SOLUTION KEY: TEMPERATURE LAW OF PRECURSOR-MEDIATED DISSOCIATIVE STICKING

Total: 12 marks

QUESTION

O₂ gas arrives at low incident energy on a clean model metal contact held at surface temperature T. An incident molecule is trapped in a molecular precursor state with probability a, where 0 < a ≤ 1. A trapped molecule either desorbs, with prefactor ν_r and barrier E_r, or dissociates, with prefactor ν_d and barrier E_d.

(a) Derive the zero-coverage sticking probability S₀(T) from a population balance, and find the sign of dS₀/dT. (5 marks)

(b) Derive the same law from the history of a single molecule, without a differential equation, and find the temperature trend without differentiation. (5 marks)

(c) State what each route assumes. (2 marks)

CONVENTIONS AND COMMON PREMISES

S₀ is the number of molecules that dissociate divided by the number that strike the surface, in the limit of vanishing coverage. It counts molecules, not atoms. Both barriers are positive and are measured from the bottom of the precursor well. k is the Boltzmann constant. The rate constants of a trapped molecule are

k_r = ν_r exp(−E_r/kT),  k_d = ν_d exp(−E_d/kT).  (1)

The quantities a, ν_r, ν_d, E_r and E_d do not depend on T. Every dissociation passes through the precursor state. Desorbed molecules do not return, and dissociated molecules do not recombine.

The result to be reached is

S₀ = a / {1 + (ν_r/ν_d) exp[(E_d − E_r)/kT]}.  (2)

PART (a): POPULATION BALANCE OVER A GAS PULSE

Step 1. The balance. (1 mark)

Let a gas pulse of flux F(t) start at t = 0 and end at t = t_p. Its dose, the number of incident molecules per area, is Φ = ∫F dt, taken from 0 to t_p. Let n(t) be the number of trapped molecules per area, with n(0) = 0. Trapping adds aF per unit time, and the two exits remove k_r n and k_d n:

dn/dt = aF(t) − (k_r + k_d) n.  (3)

The coefficients are those of the clean surface, because the coverage is taken to zero.

Step 2. Integration over all times. (2 marks)

After the pulse F = 0, and (3) gives

n(t) = n(t_p) exp[−(k_r + k_d)(t − t_p)],

which tends to zero. The integral of dn/dt from 0 to ∞ is therefore n(∞) − n(0) = 0. Integrating the right side of (3) as well gives

0 = aΦ − (k_r + k_d) ∫n dt,

so that

∫n dt = aΦ/(k_r + k_d).  (4)

The shape of the pulse has dropped out. The number of molecules per area that dissociate is k_d ∫n dt. Division by the dose gives

S₀ = a k_d/(k_r + k_d) = a/(1 + k_r/k_d).  (5)

Step 3. Insertion of the rate constants. (1 mark)

From (1),

k_r/k_d = (ν_r/ν_d) exp[(E_d − E_r)/kT].  (6)

The desorption barrier enters with a minus sign from the numerator. The dissociation barrier enters with a plus sign because its exponential stands in the denominator. Equations (5) and (6) give (2).

Step 4. The temperature trend. (1 mark)

Write R = k_r/k_d. From (6), dR/dT = −R(E_d − E_r)/(kT²). Since S₀ = a/(1 + R),

dS₀/dT = −[a/(1 + R)²] dR/dT = [aR/(1 + R)²] (E_d − E_r)/(kT²).

With R/(1 + R) = 1 − S₀/a this becomes

dS₀/dT = S₀ (1 − S₀/a)(E_d − E_r)/(kT²).  (7)

At finite T > 0 both S₀ and 1 − S₀/a are positive. The sign of the slope is the sign of E_d − E_r:

- E_d < E_r: S₀ falls as the surface is heated.
- E_d > E_r: S₀ rises as the surface is heated.
- E_d = E_r: S₀ does not change with T.

The prefactors affect the size of the slope but not its sign. As T → 0, S₀ tends to a in the first case and to zero in the second. As T → ∞, formula (2) tends to aν_d/(ν_r + ν_d) in all three cases.

Numerical illustration.

Take the assumed values a = 0.6, ν_r = 10¹⁴ s⁻¹, ν_d = 10¹² s⁻¹ and E_r = 0.40 eV. Model A has an assumed dissociation barrier of 0.30 eV, below E_r. Model B has an assumed dissociation barrier of 0.45 eV, above E_r. Equation (2) gives:

T = 150 K: S₀ = 0.575 in model A, 1.25 × 10⁻⁴ in model B
T = 300 K: S₀ = 0.194 in model A, 8.66 × 10⁻⁴ in model B
T = 600 K: S₀ = 0.0388 in model A, 0.00227 in model B

The first series falls and the second rises, as (7) requires. These values belong to the two models and not to a particular metal.

In model A, S₀ equals a/2 when k_r = k_d. Setting (6) equal to 1 gives

T_half = (E_r − E_d)/[k ln(ν_r/ν_d)],

which is 252 K. Below this temperature a trapped molecule is more likely to dissociate than to desorb; above it the order is reversed.

Surface temperature T is varied in the plot of S₀ from (2), drawn on a logarithmic scale for models A and B with a = 0.6, ν_r = 10¹⁴ s⁻¹, ν_d = 10¹² s⁻¹ and E_r = 0.40 eV held fixed. The curve of model A falls and that of model B rises throughout, and they approach their common high-temperature limit aν_d/(ν_r + ν_d) from opposite sides. The vertical line marks T_half of model A.

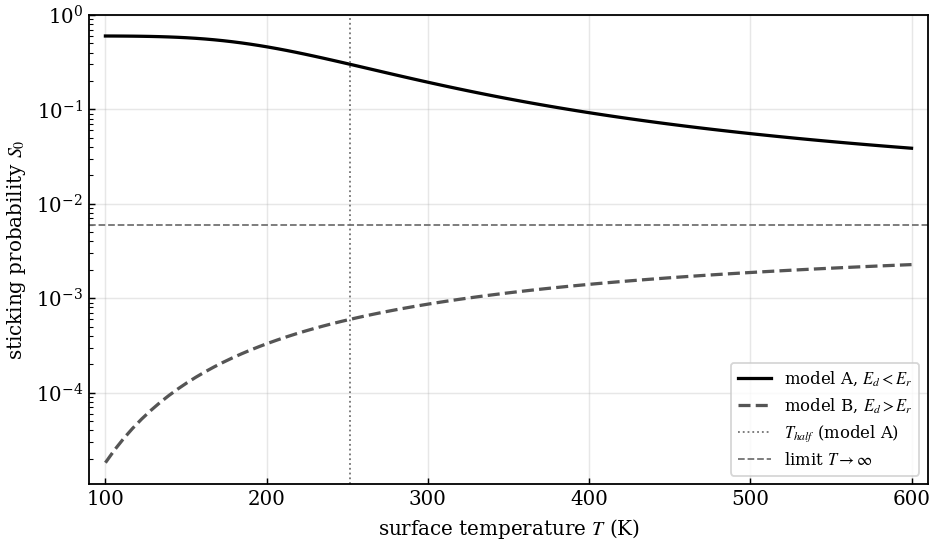

PART (b): HISTORY OF A SINGLE MOLECULE

Step 1. Outcomes in one time slice. (1 mark)

Follow one trapped molecule and divide the time after trapping into slices of equal length δ. A molecule that is trapped at the start of a slice has three possible states at its end: dissociated, with probability p_d; desorbed, with probability p_r; or still trapped, with probability 1 − p_d − p_r. These probabilities are the same in every slice, because the trapped molecule keeps no memory of its age.

Step 2. Sum over histories. (2 marks)

To dissociate in slice m + 1, the molecule must first remain trapped through m slices. This history has probability (1 − p_d − p_r)^m p_d. Histories with different m exclude each other, so their probabilities add. The geometric series gives

P_d = p_d Σ (1 − p_d − p_r)^m = p_d/(p_d + p_r),  m = 0, 1, 2, …  (8)

The series converges because 0 < p_d + p_r ≤ 1.

The final fate of the molecule does not depend on how its history is sliced, so P_d has the same value for every δ. By the definition of a rate constant, p_d/δ → k_d and p_r/δ → k_r as δ → 0. Dividing the numerator and denominator of (8) by δ and taking this limit gives

P_d = k_d/(k_d + k_r).  (9)

An incident molecule must first be trapped and then dissociate. The probability of both is S₀ = aP_d. With (1),

S₀ = a ν_d exp(−E_d/kT) / [ν_d exp(−E_d/kT) + ν_r exp(−E_r/kT)].

Division of numerator and denominator by ν_d exp(−E_d/kT) gives (2).

Step 3. The trend from the odds. (2 marks)

Let D be the odds that a trapped molecule dissociates rather than desorbs:

D = P_d/(1 − P_d) = S₀/(a − S₀) = (ν_d/ν_r) exp[(E_r − E_d)/kT].  (10)

Compare two surface temperatures T₁ < T₂. The prefactors cancel in the ratio:

D₂/D₁ = exp{[(E_d − E_r)/k] (1/T₁ − 1/T₂)}.  (11)

The bracket (1/T₁ − 1/T₂) is positive. Hence D₂ > D₁ if E_d > E_r, and D₂ < D₁ if E_d < E_r. Since S₀ = aD/(1 + D),

S₀(T₂) − S₀(T₁) = a(D₂ − D₁)/[(1 + D₁)(1 + D₂)].  (12)

The denominator is positive, so S₀ changes in the same direction as D. This proves the trend for any two temperatures without a derivative.

Numerical illustration.

Equation (11) can be solved for the barrier difference:

E_d − E_r = k ln(D₂/D₁)/(1/T₁ − 1/T₂).  (13)

Take the made-up readings S₀ = 0.5 at T₁ = 200 K and S₀ = 0.2 at T₂ = 400 K, again with the assumed a = 0.6. The odds are D₁ = 5 and D₂ = 0.500. Equation (13) gives E_d − E_r = −79.4 meV. The negative sign agrees with the fall of S₀. Equation (10) at T₁ then gives ν_r/ν_d = 20. Both results are conditional on the assumed value of a.

PART (c): WHAT EACH ROUTE ASSUMES

Population balance. (1 mark)

This route assumes that the mean density of trapped molecules obeys the linear equation (3). Each loss is proportional to the present density, whatever the ages of the trapped molecules. The pulse has a finite dose and a finite duration, and the surface is observed until the precursor population has decayed. The derivation needs neither a constant flux nor a steady state. Its slope formula (7) also uses the differentiability of (2) in T.

Single-molecule history. (1 mark)

This route assumes that the fate of a trapped molecule is random and memoryless, with the same outcome probabilities in every slice of equal length. It assumes that the slice probabilities divided by δ tend to the two rate constants. It makes no statement about the pulse or about a population density. Its trend argument compares two temperatures and needs no derivative.

Premises shared by both routes.

Both routes use the rate constants (1), irreversible exits, a clean surface and the absence of a direct dissociation channel. Both also keep a, the prefactors and the barriers independent of T. If a varies with T while the other premises stand, S₀ = aP_d gives

dS₀/dT = P_d da/dT + a dP_d/dT.  (14)

The sign of E_d − E_r then fixes the trend of P_d = S₀/a, while the trend of S₀ also depends on da/dT.